# Pressure-independent etchant utilisation for divalent halides: cobalt in HBr

## Problem

Solid cobalt is etched by hydrogen bromide through

$$\mathrm{Co(s)+2\,HBr(g)\rightleftharpoons CoBr_2(g)+H_2(g)}.$$

The feed is pure HBr, cobalt is in excess, and the gas reaches equilibrium with the solid at fixed temperature $T$ and total pressure $P$.

**Premises.** The gas is ideal and contains the species HBr, CoBr₂ and H₂. Cobalt is a pure solid. Condensed CoBr₂, if it forms, is a pure phase. The chemical potentials of both condensed phases are taken as independent of pressure, so their activities equal one. The reaction enthalpy and entropy are taken as independent of temperature.

**Data.** The thermochemical values are assumed parameters of a model, and the numerical results belong to that model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 900 K | given |
| Standard pressure | $p^\circ$ | 100000 Pa | convention |
| Standard reaction enthalpy | $\Delta_rH^\circ$ | 60 kJ/mol | assumed |
| Standard reaction entropy | $\Delta_rS^\circ$ | 25 J/(mol K) | assumed |
| Saturation pressure of CoBr₂ at $T$ | $p_s$ | 500 Pa | assumed |
| HBr feed rate | $F$ | 5 × 10⁻⁵ mol/s | given |
| Mass of a cobalt atom | $m_\mathrm{Co}$ | 58.93 amu | given |

The reaction quantities refer to one mole of the reaction as written. The total pressures to be examined are 100, 1000, 5000 and 20000 Pa.

**Find**

1. the equilibrium fraction $u$ of HBr consumed while CoBr₂ does not condense;
2. the total pressure $P^*$ at which condensation sets in;
3. the largest rate at which the feed can remove cobalt below $P^*$;
4. the fraction consumed, and the cobalt carried off as vapour, at 20000 Pa;
5. the change of $u$ with temperature below $P^*$.

## Results

With $K=\exp(-\Delta_rG^\circ/RT)$, the utilisation without condensation is

$$\boxed{u=\frac{2\sqrt K}{1+2\sqrt K}\qquad (P\le P^*)},\qquad P^*=p_s\left(2+\frac1{\sqrt K}\right).$$

Above $P^*$ it depends on pressure:

$$u=1-\frac1s,\qquad s=\sqrt{1+4\left(\frac P{p_s}-1\right)K}\qquad (P\ge P^*).$$

For the model data:

1. $u$ = 0.140.
2. $P^*$ = 7130 Pa.
3. The largest cobalt removal rate is 3.51 × 10⁻⁶ mol/s, or 2.07 × 10⁻⁴ g/s.
4. At 20000 Pa, $u$ = 0.300, and 0.0218 mol of cobalt leaves as vapour per mole of HBr fed.
5. $\mathrm du/\mathrm dT$ = 5.37 × 10⁻⁴ K⁻¹ at 900 K.

## Solution

### 1. Utilisation without condensation

Take one mole of HBr and let $\xi$ be the amount, in moles, of cobalt converted. The balances are

| Species | Initial amount / mol | Equilibrium amount / mol |
|---|---|---|
| HBr | 1 | $1-2\xi$ |
| H₂ | 0 | $\xi$ |
| CoBr₂(g) | 0 | $\xi$ |
| Total gas | 1 | 1 |

Two moles of gas are replaced by two moles of gas, so the total does not change. In the numerical form of these balances, the partial pressures are

$$p_\mathrm{HBr}=(1-2\xi)P,\qquad p_\mathrm{H_2}=p_\mathrm{CoBr_2}=\xi P.$$

For an ideal gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. The reaction Gibbs energy is therefore

$$\Delta_rG=\Delta_rG^\circ+RT\ln Q,\qquad Q=\frac{(p_\mathrm{CoBr_2}/p^\circ)(p_\mathrm{H_2}/p^\circ)}{(p_\mathrm{HBr}/p^\circ)^2}=\frac{\xi^2}{(1-2\xi)^2}.$$

Both $P$ and $p^\circ$ cancel from $Q$. Equilibrium requires $\Delta_rG=0$, hence $Q=K$. Since $0<\xi<1/2$, the positive square root applies:

$$\frac{\xi}{1-2\xi}=\sqrt K\quad\Longrightarrow\quad \xi=\frac{\sqrt K}{1+2\sqrt K}.$$

The fraction of HBr consumed is $u=2\xi$, which is the boxed formula. It contains $T$ through $K$ but does not contain $P$.

The numbers follow in order:

$$\Delta_rG^\circ=\Delta_rH^\circ-T\,\Delta_rS^\circ.$$

- $\Delta_rG^\circ$ = 60 kJ/mol − (900 K)(25 J/(mol K)) = 37.5 kJ/mol.
- $\Delta_rG^\circ/RT$ = 5.01, a pure number.
- $K$ = 0.00666 and $\sqrt K$ = 0.0816.
- $u$ = 0.140, so the unreacted fraction is $1-u$ = 0.860.

### 2. Onset of condensation

The condensate-free gas has the CoBr₂ pressure

$$p_\mathrm{CoBr_2}=\frac{\sqrt K}{1+2\sqrt K}\,P.$$

This pressure grows in proportion to $P$, although $u$ stays fixed. It reaches $p_s$ at

$$P^*=p_s\,\frac{1+2\sqrt K}{\sqrt K}=p_s\left(2+\frac1{\sqrt K}\right).$$

With $p_s$ = 500 Pa, this gives $P^*$ = 7130 Pa. The first three pressures of the problem lie below $P^*$, and 20000 Pa lies above it.

### 3. Largest removal rate below $P^*$

The quotient $Q=\xi^2/(1-2\xi)^2$ rises with $\xi$ on $0<\xi<1/2$. Thus $\Delta_rG=RT\ln(Q/K)$ is negative before equilibrium and positive beyond it. A portion of gas that starts as pure HBr at fixed $T$ and $P$ can therefore convert at most $\xi=u/2$ moles of cobalt per mole of HBr.

For a feed $F$, the limiting molar and mass rates are

$$\dot n_\mathrm{Co}=\frac{uF}{2},\qquad \dot m_\mathrm{Co}=\dot n_\mathrm{Co}\,N_A m_\mathrm{Co}.$$

Insertion gives

- $\dot n_\mathrm{Co}$ = ½ × 0.140 × 5 × 10⁻⁵ mol/s = 3.51 × 10⁻⁶ mol/s;
- $\dot m_\mathrm{Co}$ = (3.51 × 10⁻⁶ mol/s)(58.93 g/mol) = 2.07 × 10⁻⁴ g/s.

At fixed molar feed, this limit is the same at every total pressure up to $P^*$.

### 4. Utilisation with condensed CoBr₂

Above $P^*$ a condensate-free equilibrium would have $p_\mathrm{CoBr_2}>p_s$, so CoBr₂ condenses until $p_\mathrm{CoBr_2}=p_s$. Write $x=p_\mathrm{HBr}$ and $y=p_\mathrm{H_2}$. The equilibrium condition and the pressure sum are

$$K=\frac{p_s\,y}{x^2},\qquad x+y+p_s=P.$$

Set $r=y/x$. The first equation gives $x=rp_s/K$ and $y=r^2p_s/K$. Substitution into the second gives

$$r^2+r-K\left(\frac P{p_s}-1\right)=0,\qquad r=\frac{s-1}{2},$$

with $s$ as defined in the results. The positive root has been taken because $x$ and $y$ are positive.

All hydrogen atoms remain in the gas, as HBr or H₂. The HBr originally supplied is therefore proportional to $x+2y$, and the part consumed to $2y$:

$$u=\frac{2y}{x+2y}=\frac{2r}{1+2r}=1-\frac1s.$$

The cobalt leaving as vapour, in moles per mole of HBr fed, is

$$v=\frac{p_s}{x+2y}=\frac{2}{s(s-1)}\,K.$$

The amount of condensate is proportional to $y-p_s=p_s(r^2/K-1)$. It is positive when $r>\sqrt K$, which is the same condition as $P>P^*$. At $P=P^*$,

$$s^2=1+4\left(1+\frac1{\sqrt K}\right)K=(1+2\sqrt K)^2,$$

so $u$ joins the boxed value continuously, and $v$ joins $\sqrt K/(1+2\sqrt K)$.

At 20000 Pa:

- $s$ = 1.43 and $u$ = 0.300;
- $v$ = 0.0218, compared with $u/2$ = 0.0702 below $P^*$;
- the share of converted cobalt that leaves as vapour is $2v/u$ = 0.145;
- with the condensate retained, the vapour removes cobalt at $vF$ = 1.09 × 10⁻⁶ mol/s.

Since $s$ rises with $P$, the utilisation $u$ rises and the vapour yield $v$ falls above $P^*$. The higher HBr consumption then accompanies a growing CoBr₂ residue and a smaller removal of cobalt by the gas.

The plot below shows the cobalt converted, $u/2$, and the cobalt leaving as vapour, $v$, both per mole of HBr fed, against total pressure at $T$ = 900 K and $p_s$ = 500 Pa. Up to $P^*$ the two curves coincide and are flat; above it they separate, and the gap between them is the cobalt held in the condensate.

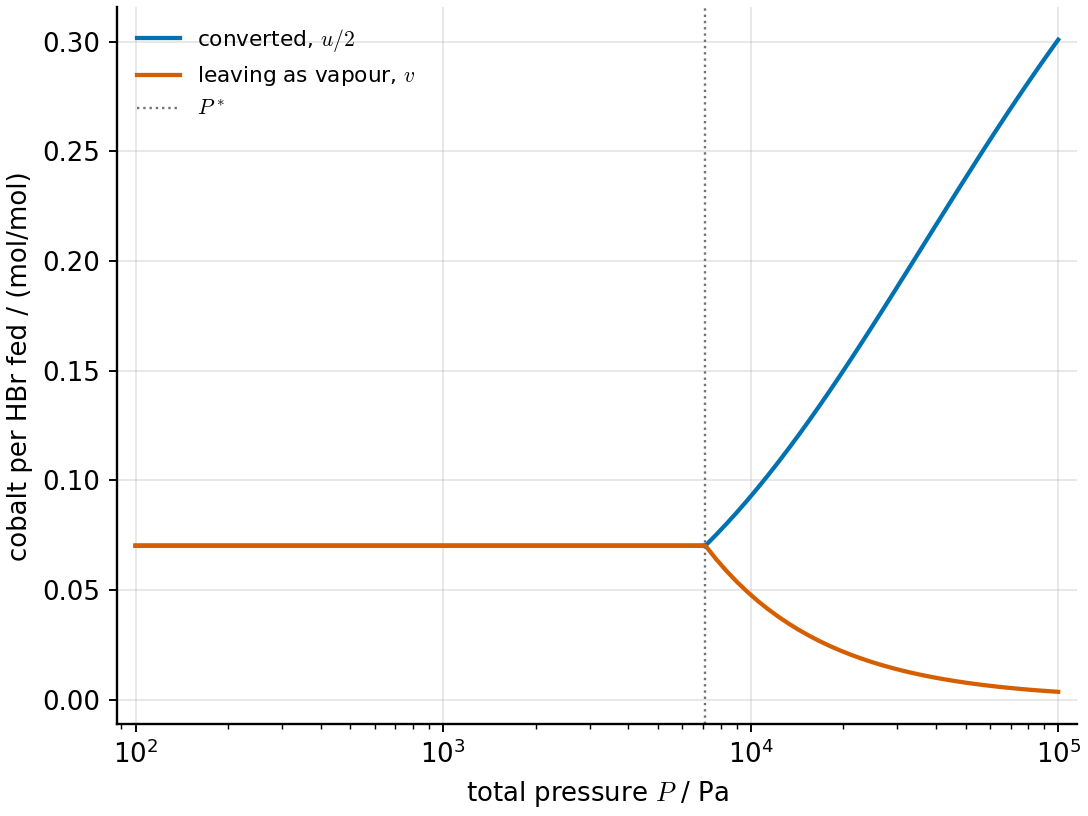

The equilibrium gas at the four pressures is as follows.

| $P$ / Pa | $p_\mathrm{HBr}$ / Pa | $p_\mathrm{H_2}$ / Pa | $p_\mathrm{CoBr_2}$ / Pa | $u$ | $v$ |
|---|---|---|---|---|---|
| 100 | 86.0 | 7.02 | 7.02 | 0.140 | 0.0702 |
| 1000 | 860 | 70.2 | 70.2 | 0.140 | 0.0702 |
| 5000 | 4300 | 351 | 351 | 0.140 | 0.0702 |
| 20000 | 1.61 × 10⁴ | 3440 | 500 | 0.300 | 0.0218 |

### 5. Temperature dependence below $P^*$

Differentiating the boxed formula with respect to $\ln K$ gives

$$\frac{\mathrm du}{\mathrm d\ln K}=\frac{\sqrt K}{(1+2\sqrt K)^2}=\frac{u(1-u)}2.$$

For constant $\Delta_rH^\circ$ and $\Delta_rS^\circ$, $\mathrm d\ln K/\mathrm dT=\Delta_rH^\circ/(RT^2)$. Therefore

$$\frac{\mathrm du}{\mathrm dT}=\frac{u(1-u)\,\Delta_rH^\circ}{2RT^2}.$$

The units are (J/mol)/[(J/(mol K)) K²] = K⁻¹, and the value at 900 K is 5.37 × 10⁻⁴ K⁻¹. The positive assumed reaction enthalpy makes the utilisation rise with temperature, while a change of total pressure below $P^*$ leaves it unchanged.